Charging energy and activated conduction in a cobalt nanocrystal superlattice

PROBLEM

Spherical cobalt grains of diameter 10 nm form a simple cubic superlattice in an insulating matrix. The surfaces of nearest neighbours are separated by a gap s. For the model, assume s = 2 nm, a matrix of relative permittivity ε = 3, and a tunnel resistance R_t = 10⁷ Ω for every nearest-neighbour junction, independent of temperature. The array is regular: all grains are identical, there are no stray charges, and the array as a whole is neutral.

(a) Treat the neighbours of a grain as a concentric metal shell at fixed potential, separated from the grain by the gap s. Find the capacitance C of the grain and its charging energy E_c.

(b) Find the fraction of grains that carry one extra electron, the fraction that lack one electron, and the total density of charged grains at T₁ = 25 K and T₂ = 15 K.

(c) Derive the ohmic conductivity σ(T) and evaluate it at both temperatures.

(d) A second superlattice has the same grains and matrix but an unknown gap. Its conductivity falls by a factor r = 40 on cooling from T₁ to T₂. Find its charging energy and its gap.

Conventions and premises. SI units are used, e > 0 is the elementary charge, k is Boltzmann's constant, and a is the grain radius. The electrostatic energy of the array is the sum of q²/(2C) over its grains, where q is the charge of a grain; interactions between charges on different grains are left out. The electron levels of a grain are dense on the scale of kT. Electrons move by sequential tunnelling between nearest neighbours. Results are taken to leading order in exp(−E_c/kT), and the applied field is weak enough to leave the equilibrium charge populations unchanged.

SOLUTION

(a) Capacitance and charging energy

Put a charge q on the grain. By Gauss's law the field in the gap, at distance ρ from the centre, is q/(4πε₀ερ²). The potential difference between grain and shell is its integral from a to a + s:

V = (q/4πε₀ε) [1/a − 1/(a + s)] = q s / [4πε₀ε a(a + s)].

Since C = q/V,

C = 4πε₀ε a(a + s)/s.

Charging the grain from zero to a charge of magnitude e takes the work ∫ (q/C) dq = e²/(2C). Hence

E_c = e²/(2C) = e² s / [8πε₀ε a(a + s)].

The radius is a = 5.00 nm, so a + s = 7.00 nm. Then

C = 4π × (8.854 × 10⁻¹² F/m) × 3 × (5.00 nm) × (7.00 nm)/(2 nm) = 5.84 × 10⁻¹⁸ F,

E_c = (1.602 × 10⁻¹⁹ C)² / (2 × 5.84 × 10⁻¹⁸ F) = 13.7 meV.

(b) Charged grains in equilibrium

Let n be the number of extra electrons on a grain, so that its charge is −ne and its charging energy is n²E_c. Because the levels are dense, adding electrons to the grain changes the remaining part of its free energy linearly in n. This linear part combines with the chemical potential of the array into a single term −nm, where m is an energy. The probability of n is therefore

P(n) = exp[−(n²E_c − nm)/kT] / Z,

where Z is the sum of the exponentials over all integers n.

Consider first the creation of a pair. Moving an electron from one neutral grain to another leaves one grain with n = −1 and one with n = +1. The cost is E_c + E_c = 2E_c. The probabilities obey the corresponding law of mass action,

P(1) P(−1) / P(0)² = exp(−2E_c/kT),

in which m has cancelled. Neutrality then fixes the individual factors. The mean of n increases with m and vanishes at m = 0 by symmetry, so a neutral array has m = 0 and P(1) = P(−1). Each of the two equal factors is the square root of the product:

P(1)/P(0) = P(−1)/P(0) = exp(−E_c/kT).

The pair costs 2E_c, but the number of carriers of either sign is governed by E_c. To leading order P(0) = 1, and with the abbreviation x = E_c/kT,

p = P(1) = P(−1) = exp(−x).

The centres of neighbouring grains are d = 2a + s = 12.0 nm apart, and each grain occupies a volume d³. Counting both signs, the density of charged grains is

N = 2p/d³ = (2/d³) exp(−E_c/kT).

At T₁ the thermal energy is kT₁ = 2.15 meV. This gives x = 6.37, p = 0.00172 and N = 1.99 × 10¹⁵ cm⁻³.

At T₂ it is kT₂ = 1.29 meV. This gives x = 10.6, p = 2.47 × 10⁻⁵ and N = 2.86 × 10¹³ cm⁻³.

(c) Conductivity

First find the rate at which an electron tunnels through one junction when the transfer raises the electrostatic energy by U. The electron leaves an occupied level at energy E and arrives in an empty level at E − U, since it has to supply U. Here E is measured from the common Fermi level. Take the tunnelling probability and the densities of states as constant over the energies involved, and let f(E) = 1/[exp(E/kT) + 1]. Fermi's golden rule then gives

Γ(U) = (1/e²R_t) ∫ f(E) [1 − f(E − U)] dE = (1/e²R_t) U / [exp(U/kT) − 1],

with the integral taken over all energies. The prefactor is fixed by the meaning of R_t. For a junction without charging energy at voltage v, the forward and backward transfers have U = −ev and U = +ev. Their difference is

Γ(−ev) − Γ(ev) = v/(eR_t),

which corresponds to the current v/R_t, as it should.

Now follow a grain with n = 1 whose neighbours are neutral. If the extra electron moves to a neighbour, the charging energy is E_c before and E_c after. Without a field the transfer has U = 0. The same holds for a grain with n = −1, which is filled by an electron from a neutral neighbour. A charged site thus moves through the regular array without a further activation energy.

Apply a field F along a cubic axis. The voltage between neighbouring grains on that axis is v = Fd, and the two directions of transfer have U = −ev and U = +ev. The net number of steps per unit time is v/(eR_t) = Fd/(eR_t), and each step has length d. The drift speed is therefore Fd²/(eR_t), and the mobility is

μ = d²/(eR_t) = 0.899 cm²/(V s).

It contains no temperature. Negative sites drift against the field and positive sites along it, so their currents add. With N charged sites per volume,

σ = N e μ = N d²/R_t = [2/(R_t d)] exp(−E_c/kT).

The conductance of a sample is σ times a factor set by its shape, so it has the same temperature dependence.

Transfers that create or remove a pair have been left out of this current. Their weight follows from the same rate formula. For one direction through one junction, moves of existing charges occur at the rate 2pΓ(0) = 2 exp(−x) kT/(e²R_t). Pair creation has U = 2E_c and, to leading order, the rate 2E_c exp(−2x)/(e²R_t). By detailed balance, the removal of pairs by transfers in the opposite direction is equally frequent. Removal in the chosen direction has the same rate by the symmetry of the junction. The ratio of pair events to moves is therefore 2x exp(−x), which tends to zero as x grows. At T₁ it is 0.022, and at T₂ it is 5.2 × 10⁻⁴.

The prefactor of the conductivity is

2/(R_t d) = 2/[(10⁷ Ω) × (1.20 × 10⁻⁸ m)] = 16.7 S/m.

Multiplication by p gives

σ(T₁) = 0.0287 S/m,

σ(T₂) = 4.11 × 10⁻⁴ S/m.

The model conductivity falls by a factor of 69.7 between the two temperatures.

(d) Gap of the second superlattice

Let E′ and s′ be the charging energy and gap of the second superlattice. Its tunnel resistance and lattice spacing may differ from those of the first, but they do not depend on temperature and cancel in the ratio:

r = σ(T₁)/σ(T₂) = exp[(E′/k)(1/T₂ − 1/T₁)].

Hence

E′ = k ln r / (1/T₂ − 1/T₁)
= (0.08617 meV/K) × 3.69 / (0.0267 K⁻¹)
= 11.9 meV.

To obtain the gap, write K = e²/(8πε₀ε) = 240 meV nm. The result of part (a) becomes E′a(a + s′) = Ks′. Collecting the terms in s′ gives

s′ = a²E′/(K − aE′).

The product aE′ = 59.6 meV nm is smaller than K, so the gap is positive:

s′ = (5.00 nm)² × (11.9 meV) / (180 meV nm) = 1.65 nm.

The factor in the exponent matters here. If the slope of ln σ against 1/T were wrongly equated with −2E′/k, the inferred charging energy would be halved and the same formula would return a gap of 0.709 nm.

The step from the measured factor r to the gap s′ is shown in the plot of σ(T₁)/σ(T₂) against the gap, for grains of diameter 10 nm, ε = 3, T₁ = 25 K and T₂ = 15 K. The curve with the exponent −E′/kT reaches r = 40 at s′ = 1.65 nm, whereas the one with −2E′/kT rises more steeply and reaches it already at 0.709 nm.

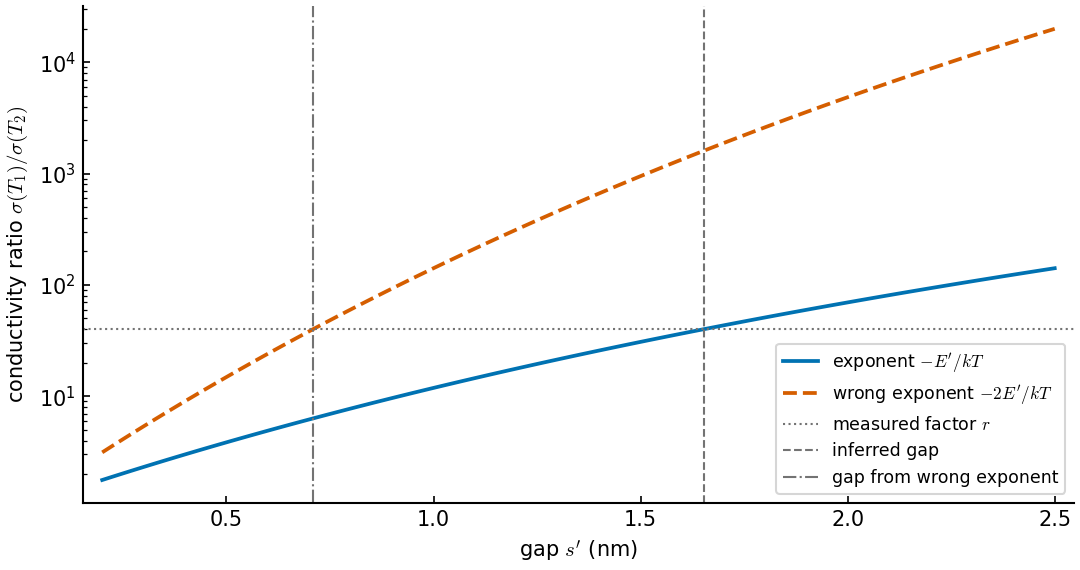

RESULT

For the assumed gap and permittivity, E_c = 13.7 meV. A separated pair costs 2E_c = 27.4 meV, while the density of charged grains and the conductance of the neutral regular array both vary as exp(−E_c/kT). The second superlattice has a charging energy of 11.9 meV and a gap of 1.65 nm.